# Response of the $F_2$ levels of $\nu_3+2\nu_4$ to the pair interactions

## The question and the model

How far, and in which direction, do the three $F_2$ levels of the combination $\nu_3+2\nu_4$ of CH$_4$ move when I change the interaction between a $\nu_3$ quantum and a $\nu_4$ quantum?

I model the molecule as a non-rotating tetrahedral XY$_4$ system with point group $T_d$, in which $\nu_3$ and $\nu_4$ are two vibrations of species $F_2$. I take a Hamiltonian that is $T_d$-invariant, conserves the number of quanta in each mode, and contains interactions between pairs of quanta but none among three. Energies are given as wavenumbers.

The product $F_2\otimes F_2=A_1+F_2+E+F_1$ contains no species twice, so by Schur's lemma a pair interaction is one number per species. I call it $\kappa_c$ for a $\nu_3$–$\nu_4$ pair of species $c$, and $g_f$ for a $\nu_4$–$\nu_4$ pair of species $f$. The two $\nu_4$ quanta are identical bosons, which excludes the antisymmetric species $f=F_1$. Each of $F_2\otimes A_1$, $F_2\otimes F_2$ and $F_2\otimes E$ contains $F_2$ once, which gives the three $F_2$ levels.

I number the $\nu_3$ quantum 1 and the $\nu_4$ quanta 2 and 3, and write $P^{(ij)}_c$ for the projector of the pair $ij$ onto species $c$. Apart from a constant,

$$H=\sum_f g_fP^{(23)}_f+\sum_c\kappa_c\left(P^{(12)}_c+P^{(13)}_c\right).$$

My reference point has all $\kappa_c=0$ and

$$g_{A_1}=-\Delta_-,\qquad g_{F_2}=0,\qquad g_E=\Delta_+,$$

with assumed gaps $\Delta_-$ = 30 cm⁻¹ and $\Delta_+$ = 10 cm⁻¹. All shifts below belong to this model. I call the lower, middle and upper levels L, M and U, with energies $\omega_L,\omega_M,\omega_U$; at the reference point they have $f=A_1,F_2,E$.

The $g$ term is diagonal when quanta 2 and 3 are coupled first, and the $P^{(12)}$ term is diagonal when 1 and 2 are coupled first. I therefore need the transformation between the two coupling orders.

## Recoupling and the W coefficient

I use real orthonormal bases. The species $a,b,c,d,e,f$ have components $\alpha,\beta,\gamma,\delta,\eta,\varphi$, and $d_a$ is the dimension of $a$. Since $T_d$ is simply reducible, a triple with $c$ contained in $a\otimes b$ has one invariant tensor $V^{abc}_{\alpha\beta\gamma}$, which I normalise to $\sum V^2=1$. For other triples $V=0$.

I choose the phases so that an even permutation of the three columns leaves $V$ unchanged and an odd one multiplies it by $(-1)^{a+b+c}$. Here $(-1)^a$ means $+1$ for $A_1,E,F_2$ and $-1$ for $A_2,F_1$. I also fix $V^{aaA_1}_{\alpha\alpha'1}=\delta_{\alpha\alpha'}/\sqrt{d_a}$. A normalised pair state is then $\sqrt{d_c}\sum V^{abc}_{\alpha\beta\gamma}|\alpha\beta\rangle$, and coupling twice gives

$$|(ab)c,d;e\eta\rangle=\sqrt{d_cd_e}\sum V^{abc}_{\alpha\beta\gamma}V^{cde}_{\gamma\delta\eta}\,|\alpha\beta\delta\rangle ,$$

$$|a,(bd)f;e\eta\rangle=\sqrt{d_fd_e}\sum V^{bdf}_{\beta\delta\varphi}V^{afe}_{\alpha\varphi\eta}\,|\alpha\beta\delta\rangle ,$$

with sums over all components except $\eta$. I define, with a sum over all six components,

$$W(abc;def)=\sum V^{abc}_{\alpha\beta\gamma}V^{aef}_{\alpha\eta\varphi}V^{bfd}_{\beta\varphi\delta}V^{cde}_{\gamma\delta\eta}.$$

**Recoupling.** By Schur's lemma the overlap of the two coupled states is independent of $\eta$. I replace it by its average over $\eta$, which cancels the factor $d_e$. Turning $V^{bdf}$ into $V^{bfd}$ costs $(-1)^{b+d+f}$, and turning $V^{afe}$ into $V^{aef}$ costs $(-1)^{a+e+f}$. The two signs belonging to $f$ cancel, so

$$R_{cf}\equiv\langle(ab)c,d;e|a,(bd)f;e\rangle=(-1)^{a+b+d+e}\sqrt{d_cd_f}\;W(abc;def).$$

**Orthogonality.** Both sets of states are real orthonormal bases of the same space, so $R$ is an orthogonal matrix. For $f$ and $f'$ contained in both $b\otimes d$ and $a\otimes e$,

$$\sum_c d_cd_f\,W(abc;def)\,W(abc;def')=\delta_{ff'}.$$

**Special value.** For $f=A_1$ a nonzero $W$ requires $d=b$ and $e=a$. The two middle factors in $W$ become $\delta_{\alpha\eta}/\sqrt{d_a}$ and $\delta_{\beta\delta}/\sqrt{d_b}$. What remains is $\sum V^{abc}_{\alpha\beta\gamma}V^{cba}_{\gamma\beta\alpha}=(-1)^{a+b+c}$, and hence

$$W(abc;b\,a\,A_1)=\frac{(-1)^{a+b+c}}{\sqrt{d_ad_b}}.$$

## The coefficients for three $F_2$ quanta

In my problem $a=b=d=e=F_2$, so the recoupling phase is $+1$. In the basis $x,y,z$ I write $V^{F_2F_2c}_{ij\gamma}=(M^c_\gamma)_{ij}/\sqrt{d_c}$ with the following orthonormal matrices, where $\epsilon_{ij\gamma}$ is the Levi-Civita symbol:

- $A_1$: the unit matrix divided by $\sqrt3$.
- $F_2$: the three matrices $|\epsilon_{ij\gamma}|/\sqrt2$.
- $E$: $\mathrm{diag}(-1,-1,2)/\sqrt6$ and $\mathrm{diag}(1,-1,0)/\sqrt2$.
- $F_1$: the three matrices $\epsilon_{ij\gamma}/\sqrt2$.

Each matrix is symmetric or antisymmetric, so the definition of $W$ reduces to

$$W(F_2F_2c;F_2F_2f)=\frac{1}{d_cd_f}\sum_{\gamma,\varphi}\mathrm{tr}\left(M^c_\gamma M^f_\varphi M^c_\gamma M^f_\varphi\right),$$

which is symmetric in $c$ and $f$. The special value supplies the $A_1$ row and column as $\pm1/3$. For the $E$ matrices, $\sum_\gamma (M_\gamma)_{ii}(M_\gamma)_{jj}$ is $2/3$ for $i=j$ and $-1/3$ otherwise. The sum of traces is therefore $4/3$ for $E$ with $E$, $-1$ for $E$ with $F_2$, and $+1$ for $E$ with $F_1$. For two three-dimensional species the terms with $\gamma\ne\varphi$ vanish and the other three give $1/2$ each. The table of $W$ is:

| $c$ | $f=A_1$ | $f=F_2$ | $f=E$ | $f=F_1$ |
|---|---|---|---|---|
| $A_1$ | 1/3 | 1/3 | 1/3 | −1/3 |
| $F_2$ | 1/3 | 1/6 | −1/6 | 1/6 |
| $E$ | 1/3 | −1/6 | 1/3 | 1/6 |
| $F_1$ | −1/3 | 1/6 | 1/6 | 1/6 |

The bosonic states are the first three columns. I collect the corresponding entries of each row of $R$ in a vector $u_c$, with components in the order $A_1,F_2,E$:

$$u_{A_1}=\left(\tfrac13,\tfrac1{\sqrt3},\tfrac{\sqrt2}3\right),\qquad u_{F_2}=\left(\tfrac1{\sqrt3},\tfrac12,-\tfrac1{\sqrt6}\right),$$

$$u_E=\left(\tfrac{\sqrt2}3,-\tfrac1{\sqrt6},\tfrac23\right),\qquad u_{F_1}=\left(-\tfrac1{\sqrt3},\tfrac12,\tfrac1{\sqrt6}\right).$$

Exchanging quanta 2 and 3 leaves the bosonic states unchanged and turns $P^{(12)}_c$ into $P^{(13)}_c$. Both projectors thus have the matrix elements $R_{cf}R_{cf'}$, and the $F_2$ block is

$$H=H_0+2\sum_c\kappa_c\,u_cu_c^{\mathsf T},\qquad H_0=\mathrm{diag}(-\Delta_-,0,\Delta_+).$$

## Rules for the predictions

For a nondegenerate eigenvalue $\omega_n$ of this block with unit eigenvector $\psi_n$, the Hellmann–Feynman theorem gives

$$\frac{\partial\omega_n}{\partial\kappa_c}=2\,(u_c\cdot\psi_n)^2\ge0 .$$

Raising one $\kappa_c$ therefore lowers no level. At the reference point the slopes are $2d_cd_fW^2$:

| raised | L | M | U | sum |
|---|---|---|---|---|
| $\kappa_{A_1}$ | 2/9 | 2/3 | 4/9 | 4/3 |
| $\kappa_{F_2}$ | 2/3 | 1/2 | 1/3 | 3/2 |
| $\kappa_E$ | 4/9 | 1/3 | 8/9 | 5/3 |
| $\kappa_{F_1}$ | 2/3 | 1/2 | 1/3 | 3/2 |

The last column is the slope of the trace of $H$, so it holds for steps of any size. The L column is $2d_c/9$ by the special value. To first order, L therefore shifts by $2\bar\kappa$, where $\bar\kappa=\sum_c d_c\kappa_c/9$ is the degeneracy-weighted mean.

I write each change as $H=H_0+tB$ and use an assumed step $t$ = 2 cm⁻¹ unless I state another. Through second order in $t$, nondegenerate perturbation theory gives the shift

$$\delta\omega_f=tB_{ff}+t^2\sum_{f'\ne f}\frac{B_{ff'}^2}{g_f-g_{f'}}.$$

I compare each prediction with a numerical diagonalisation of the $3\times3$ block.

## Change 1: all four $\kappa_c$ rise by $t$

**Reasoning.** Orthogonality says that $\sum_c u_cu_c^{\mathsf T}$ is the unit matrix. Every level must rise by $2t$, one $t$ for each $\nu_3$–$\nu_4$ pair, and the states do not mix.

**Calculation.** Diagonalisation gives shifts of 4.000, 4.000 and 4.000 cm⁻¹ for L, M and U.

## Change 2: $\kappa_{A_1}$ alone rises by $t$

**Reasoning.** All three levels rise. The $A_1$ row of $W$ has constant magnitude, so the first-order shifts are $2d_ft/9$, in the ratio 1 : 3 : 2. M rises most, which widens the lower gap and narrows the upper one. The second-order denominators are all negative for L and all positive for U, so L should fall short of its linear estimate and U should exceed its own.

**Calculation.**

| shift in cm⁻¹ | L | M | U |
|---|---|---|---|
| first order | 0.444 | 1.333 | 0.889 |
| diagonalisation | 0.416 | 1.227 | 1.024 |

The order of the shifts and both deviations are as predicted. The diagonalised shifts add up to 2.667 cm⁻¹, which is $4t/3$.

## Change 3: the $E$ and $F_2$ pairs split at fixed mean

I set $\kappa_E=t$ and $\kappa_{F_2}=-2t/3$, so that $\bar\kappa=0$.

**Reasoning.** By the special value, the diagonal element of $H$ for $f=A_1$ stays at $-\Delta_-$. The variational principle then forbids L to rise, whatever the sign or size of $t$. The slope table gives M the slope $\tfrac13-\tfrac23\cdot\tfrac12=0$ and U the slope $\tfrac89-\tfrac23\cdot\tfrac13=\tfrac23$. The full matrix is

$$B=\begin{pmatrix}0&-\frac{4}{3\sqrt3}&\frac{2\sqrt2}{3}\\ -\frac{4}{3\sqrt3}&0&-\frac{2}{3\sqrt6}\\ \frac{2\sqrt2}{3}&-\frac{2}{3\sqrt6}&\frac23\end{pmatrix}.$$

With $\Delta=\Delta_-+\Delta_+$, the shifts through second order are

$$\delta\omega_L=-t^2\left(\frac{16}{27\Delta_-}+\frac{8}{9\Delta}\right),\qquad \delta\omega_M=\frac{2t^2}{27}\left(\frac{8}{\Delta_-}-\frac1{\Delta_+}\right),$$

$$\delta\omega_U=\frac{2t}{3}+t^2\left(\frac{8}{9\Delta}+\frac{2}{27\Delta_+}\right).$$

M is pushed up by L and down by U. My gaps satisfy $\Delta_-<8\Delta_+$, so the push from L wins although U is nearer. On reversing $t$, I expect the shift of U to change sign and those of L and M to keep theirs.

**Calculation.**

| shift in cm⁻¹ | L | M | U |
|---|---|---|---|
| second order, step $t$ | -0.168 | 0.049 | 1.452 |
| diagonalisation, step $t$ | -0.162 | 0.043 | 1.452 |
| second order, step $-t$ | -0.168 | 0.049 | -1.215 |
| diagonalisation, step $-t$ | -0.173 | 0.056 | -1.216 |

All six signs agree with the prediction.

## Change 4: the $F_2$ and $F_1$ pairs split at fixed mean

I set $\kappa_{F_2}=t$ and $\kappa_{F_1}=-t$.

**Reasoning.** The $F_2$ and $F_1$ rows of the slope table are identical, so no level moves in first order. The response comes from the signs in which the two rows of $W$ differ:

$$B=\begin{pmatrix}0&\frac2{\sqrt3}&0\\ \frac2{\sqrt3}&0&-\frac2{\sqrt6}\\ 0&-\frac2{\sqrt6}&0\end{pmatrix}.$$

Reversing the sign of the middle basis vector turns $B$ into $-B$ and leaves $H_0$ unchanged, so the spectrum is even in $t$. In second order,

$$\delta\omega_L=-\frac{4t^2}{3\Delta_-},\qquad \delta\omega_M=\frac{2t^2}{3}\left(\frac2{\Delta_-}-\frac1{\Delta_+}\right),\qquad \delta\omega_U=\frac{2t^2}{3\Delta_+}.$$

The outer levels move apart. Since my gaps satisfy $\Delta_->2\Delta_+$, M should now fall.

**Calculation.**

| shift in cm⁻¹ | L | M | U |
|---|---|---|---|
| second order | -0.178 | -0.089 | 0.267 |
| diagonalisation | -0.177 | -0.086 | 0.263 |

M falls as predicted, and the three shifts add up to zero because $B$ is traceless.

## Change 5: the upper gap is widened

I keep the interaction of change 4 and increase $\Delta_+$ to an assumed 20 cm⁻¹.

**Reasoning.** A more distant U pushes M down less. To locate the reversal for any $t$, I use the determinant

$$\omega_L\,\omega_M\,\omega_U=\det(H_0+tB)=\tfrac23t^2\left(\Delta_--2\Delta_+\right).$$

The variational principle gives $\omega_L\le-\Delta_-<0$ and $\omega_U\ge\Delta_+>0$. For every $t\neq0$, $\omega_M$ therefore has the sign of $2\Delta_+-\Delta_-$. It passes through zero at $\Delta_+=\Delta_-/2$ = 15.0 cm⁻¹. The new gap exceeds this value, so M should be shifted upward.

**Calculation.** The second-order formula gives 0.0444 cm⁻¹ and diagonalisation gives 0.0439 cm⁻¹, against -0.0861 cm⁻¹ with the original gap.

## Change 6: $\kappa_{A_1}$ becomes large

I return to the original gaps and let $\kappa_{A_1}=t>0$ grow without bound within the model.

**Reasoning.** The perturbation $2t\,u_{A_1}u_{A_1}^{\mathsf T}$ has rank one, and the squared components of $u_{A_1}$ are $d_f/9$. The matrix determinant lemma turns the secular equation into

$$\frac{1}{-\Delta_--\omega}+\frac{3}{-\omega}+\frac{2}{\Delta_+-\omega}=-\frac{9}{2t}.$$

Between neighbouring poles the left side increases from $-\infty$ to $+\infty$, so one root lies in each gap. As $t$ grows, these two roots rise toward the zeros of the left side, which solve

$$6\omega^2+(5\Delta_--4\Delta_+)\,\omega-3\Delta_-\Delta_+=0 .$$

L and M therefore saturate. The trace of $H$ is $\Delta_+-\Delta_-+4t/3$, and subtracting the two limiting roots shows that U approaches, from above, the line

$$\omega_U=\frac{4t}{3}+\frac{2\Delta_+-\Delta_-}{6}.$$

**Calculation.** For an assumed $t$ = 100 cm⁻¹ the level positions are:

| position in cm⁻¹ | L | M | U |
|---|---|---|---|
| reference point | -30.00 | 0 | 10.00 |
| diagonalisation | -25.44 | 5.92 | 132.86 |
| limit or asymptote | -24.46 | 6.13 | 131.67 |

M has the largest slope at the reference point, yet no increase of $\kappa_{A_1}$ raises it by more than 6.13 cm⁻¹. L can gain at most 5.54 cm⁻¹, and in the limit U carries the whole trace slope of $4/3$.

M rises fastest at first but soon flattens below 6.13 cm⁻¹, L creeps toward -24.46 cm⁻¹, and U steepens as it approaches its straight asymptote from above. The three level curves are the eigenvalues of the $F_2$ block against $\kappa_{A_1}=t$, with the other $\kappa_c$ zero and the reference gaps fixed at $\Delta_-$ = 30 cm⁻¹ and $\Delta_+$ = 10 cm⁻¹.

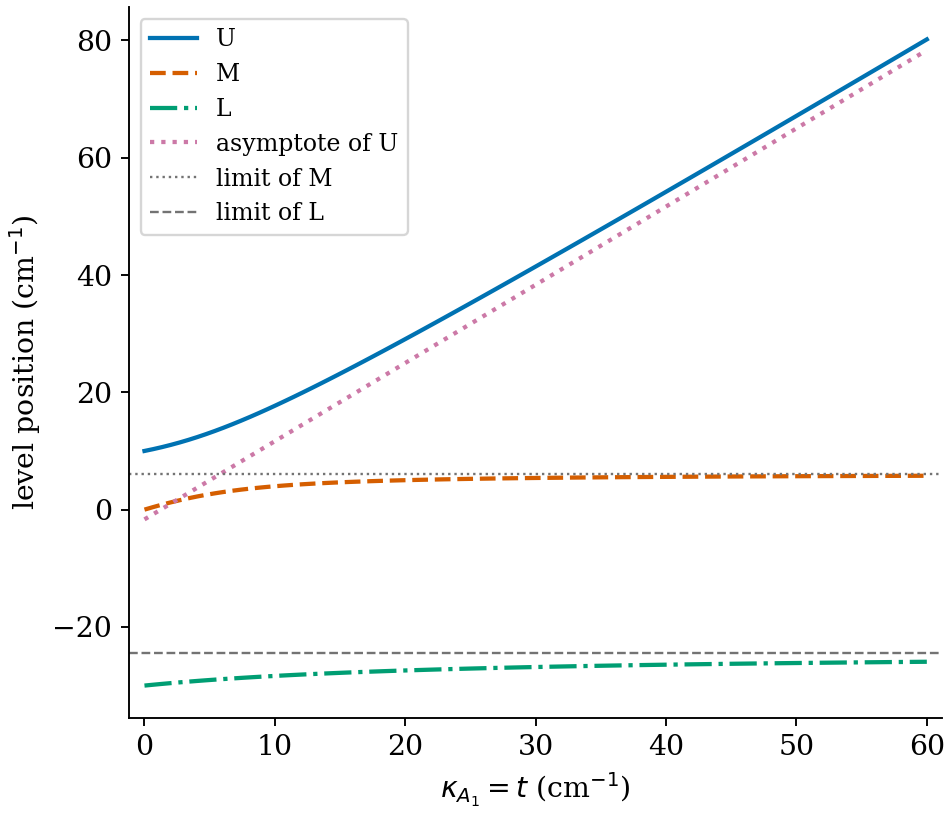

